\section{Minimum lifetime guaranteed by a proof test}

A silica fibre is to be attached to a photonic chip. Before module assembly it is pulled to a proof stress $s_p$, held and unloaded. If it survives, and if its cracks do not grow during unloading, its lifetime under a constant service stress $s$ with $0<s<s_p$ is at least
\begin{equation}
t_{\min}=\frac{B}{s^2}\left[\left(\frac{s_p}{s}\right)^{n-2}-1\right],
\qquad
B=\frac{2}{(n-2)\,A\,Y^2K_c^{\,n-2}} .
\label{eq:result}
\end{equation}
Two derivations follow. The first tracks the remaining strength of the fibre; the second uses the scaling symmetry of crack growth and evaluates no integral.

\subsection{Conventions and premises}

Stresses are tensile and positive. A crack of length $a$ under stress $s$ has the stress intensity factor
\begin{equation}
K=Y s\sqrt{a},
\label{eq:K}
\end{equation}
where the dimensionless $Y$ contains all geometric factors and does not depend on $a$. The crack grows slowly at the velocity
\begin{equation}
v=\frac{da}{dt}=A K^n,\qquad n>2,\qquad 0<K<K_c ,
\label{eq:v}
\end{equation}
and the fibre fails when $K$ reaches $K_c$. The constants $A$ and $n$ belong to the service environment. Cracks do not interact, do not heal, and no new ones form after the test. The fibre then lives as long as its shortest-lived crack, so a bound that holds for each crack holds for the fibre.

The inert strength $S$ of a crack is the stress that would bring it to $K_c$ without further growth:
\begin{equation}
S=\frac{K_c}{Y\sqrt a},\qquad a=\left(\frac{K_c}{YS}\right)^2 .
\label{eq:S}
\end{equation}
A crack that has not failed at the end of the hold satisfies $Ys_p\sqrt a<K_c$, which is the same as $S>s_p$. Without growth during unloading, the crack enters service with this strength. Calling its initial strength and length $S_0$ and $a_0$, we have
\begin{equation}
S_0>s_p,\qquad a_0<a_p=\left(\frac{K_c}{Ys_p}\right)^2 .
\label{eq:survive}
\end{equation}

\subsection{Route 1: the strength is used up}

Equations \eqref{eq:K} and \eqref{eq:S} give $K=K_c\,s/S$. Differentiating $a$ in \eqref{eq:S} with respect to time and inserting the growth law \eqref{eq:v} gives
\begin{equation}
-\frac{2K_c^2}{Y^2S^3}\frac{dS}{dt}=A K_c^{\,n}\frac{s^n}{S^n}.
\end{equation}
Multiply by $-(n-2)\,Y^2S^n/(2K_c^2)$. The left side becomes $(n-2)S^{n-3}\,dS/dt$, which is the time derivative of $S^{n-2}$:
\begin{equation}
\frac{d}{dt}S^{n-2}=-\frac{(n-2)AY^2K_c^{\,n-2}}{2}\,s^n=-\frac{s^n}{B}.
\label{eq:rate}
\end{equation}
The right side does not contain $S$. At constant service stress, $S^{n-2}$ therefore falls linearly in time:
\begin{equation}
S(t)^{n-2}=S_0^{\,n-2}-\frac{s^n t}{B}.
\end{equation}
Failure means $K=K_c$, hence $S=s$. Setting $S(t_f)=s$ and solving for the lifetime $t_f$,
\begin{equation}
t_f=\frac{B}{s^n}\left(S_0^{\,n-2}-s^{n-2}\right)
=\frac{B}{s^2}\left[\left(\frac{S_0}{s}\right)^{n-2}-1\right].
\label{eq:tf}
\end{equation}
Since $n>2$ and $B>0$, $t_f$ increases with $S_0$. The condition $S_0>s_p$ then gives $t_f>t_{\min}$. Because $S_0$ may lie as close to $s_p$ as one likes, no larger bound follows from survival alone. This proves \eqref{eq:result}.

\paragraph{What growth during unloading costs.}
Equation \eqref{eq:rate} also holds when the stress varies. Let the stress fall linearly from $s_p$ to zero in a time $t_u$, with the same $A$ and $n$ as in service. The integral of $s^n$ over the unloading is $s_p^{\,n}t_u/(n+1)$. A crack that survives the unloading as well had $S>s_p$ at its start, so that
\begin{equation}
S_0^{\,n-2}>s_p^{\,n-2}(1-\varepsilon),\qquad
\varepsilon=\frac{s_p^{\,2}\,t_u}{(n+1)B}.
\label{eq:eps}
\end{equation}
Inserting this in \eqref{eq:tf} replaces the guarantee by
\begin{equation}
t_f>\frac{B}{s^2}\left[(1-\varepsilon)\left(\frac{s_p}{s}\right)^{n-2}-1\right].
\label{eq:corrected}
\end{equation}
For $\varepsilon\to0$ this returns to \eqref{eq:result}. If the bracket is not positive, \eqref{eq:corrected} gives no guarantee at this service stress.

\subsection{Route 2: scaling of the crack length}

At constant $s$ the growth law reads
\begin{equation}
\frac{da}{dt}=v(a)=C a^m,\qquad m=\frac n2>1,\qquad C=AY^ns^n .
\label{eq:power}
\end{equation}
For this route, let the same law continue mathematically beyond $K_c$. The added part of the motion is subtracted at the end.

\paragraph{Step 1: the symmetry.}
If $a(t)$ solves \eqref{eq:power}, so does $b(t)=\lambda\,a(\lambda^{m-1}t)$ for any $\lambda>1$, because
\begin{equation}
\frac{db}{dt}=\lambda\,\lambda^{m-1}\,C\,a^m=C(\lambda a)^m=C b^m .
\end{equation}
A crack $\lambda$ times longer thus runs through the same relative growth in a time shorter by the factor $q=\lambda^{-(m-1)}<1$.

\paragraph{Step 2: the total time.}
Let $\tau$ be the time for growth from $a$ to $\lambda a$. The next stage, from $\lambda a$ to $\lambda^2a$, takes $q\tau$, the one after that $q^2\tau$, and so on. The time to grow from $a$ beyond every finite length is the geometric series
\begin{equation}
T(a)=\tau\left(1+q+q^2+\dots\right)=\frac{\tau}{1-q}.
\label{eq:series}
\end{equation}

\paragraph{Step 3: the prefactor.}
The velocity increases with length, and $v(\lambda a)=\lambda^m v(a)$. During the first stage it lies between $v(a)$ and $\lambda^m v(a)$, so
\begin{equation}
\frac{(\lambda-1)a}{\lambda^m v(a)}<\tau<\frac{(\lambda-1)a}{v(a)} .
\end{equation}
The total time $T(a)$ does not depend on how the growth is divided into stages. We may therefore let $\lambda\to1$. Then $\tau/(\lambda-1)\to a/v(a)$ and $(1-q)/(\lambda-1)\to m-1$, which gives
\begin{equation}
T(a)=\frac{a}{(m-1)\,v(a)}=\frac{2a}{(n-2)\,v(a)} .
\label{eq:T}
\end{equation}

\paragraph{Step 4: subtract the part after failure.}
At service stress $s$ the crack fails at the length $a_f=[K_c/(Ys)]^2$, where $v=AK_c^{\,n}$. At the length $a_p$ of \eqref{eq:survive}, $K=K_c\,s/s_p$ and $v=AK_c^{\,n}(s/s_p)^n$. Equation \eqref{eq:T} then gives
\begin{equation}
T(a_p)=\frac{B}{s_p^{\,2}}\left(\frac{s_p}{s}\right)^n
=\frac{B}{s^2}\left(\frac{s_p}{s}\right)^{n-2},
\qquad
T(a_f)=\frac{B}{s^2}.
\end{equation}
Growth from $a_p$ to $a_f$ takes $T(a_p)-T(a_f)=t_{\min}$. The term $-1$ in \eqref{eq:result} is thus the mathematical growth after failure, taken off again.

A surviving crack starts at $a_0<a_p$. It must first grow to $a_p$, which takes a positive time, and from there it needs $t_{\min}$ more. Its lifetime exceeds $t_{\min}$, which proves \eqref{eq:result} a second time.

\subsection{A model fibre}

Take a model silica fibre with assumed parameters $n=$ 20 and $B=$ 0.01~GPa$^2$\,s. The test uses a proof stress of 0.7~GPa and a linear unloading time of 1~ms; the module holds the fibre at 0.2~GPa. Equation \eqref{eq:result} gives
\begin{itemize}
\item a guaranteed lifetime of 1.55 × 10⁹~s, or 49.2 Julian years of 365.25 days;
\item an unloading parameter $\varepsilon=$ 0.00233 from \eqref{eq:eps};
\item a guarantee of 49.1 Julian years from \eqref{eq:corrected}, with growth during unloading included.
\end{itemize}

The formula can also be used to choose the service stress. Its derivative is
\begin{equation}
\frac{dt_{\min}}{ds}=-\frac{B}{s^3}\left[n\left(\frac{s_p}{s}\right)^{n-2}-2\right]<0
\end{equation}
for $0<s<s_p$ and $n>2$. Each required lifetime therefore fixes one largest permitted stress. For 25 Julian years, without growth during unloading, it is 0.207~GPa in this model.

The service stress $s$ is varied in the plot of $t_{\min}$ from \eqref{eq:result}, with $s_p=$ 0.7~GPa, $n=$ 20 and $B=$ 0.01~GPa$^2$\,s held fixed. The guaranteed lifetime, on a logarithmic axis, falls steeply with $s$ and meets the required 25 Julian years at the largest permitted stress; to the right of this crossing the guarantee is too short.

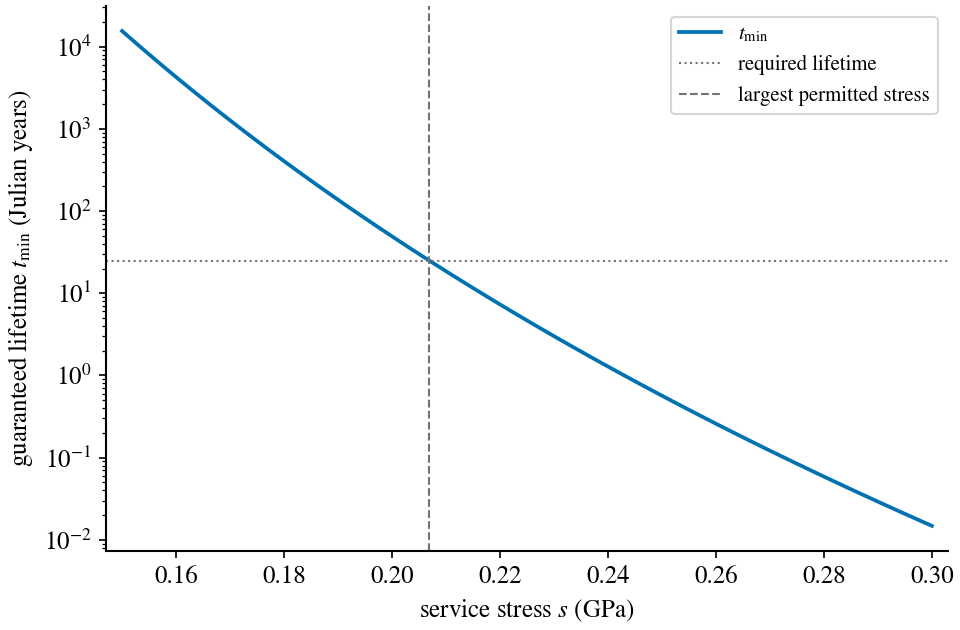

\subsection{What each route assumes}

\paragraph{Both routes.}
Both use \eqref{eq:K} with constant $Y$, the growth law \eqref{eq:v} up to $K_c$, failure at $K=K_c$, and a constant service stress. $Y$ and $K_c$ are the same in the test and in service. Both take \eqref{eq:survive} as the start of service, which requires survival of the hold, no growth during unloading and no later damage from another source. The growth law during loading and hold does not enter, because survival to the end of the hold already implies $S>s_p$.

\paragraph{Route 1.}
This route assumes that the strength defined by \eqref{eq:S} describes the state of the crack throughout its growth. Its rate equation \eqref{eq:rate} does not require constant stress; that premise enters at the integration. This is why the route also yields the unloading correction, under the added premises of linear unloading and unchanged $A$ and $n$.

\paragraph{Route 2.}
This route needs constant stress from the start, since the symmetry rests on a constant $C$. It needs a pure power law, and $n>2$ so that the series \eqref{eq:series} converges. The continuation beyond $K_c$ is a device of calculation: the time it adds is contained in both $T(a_p)$ and $T(a_f)$ and cancels in their difference.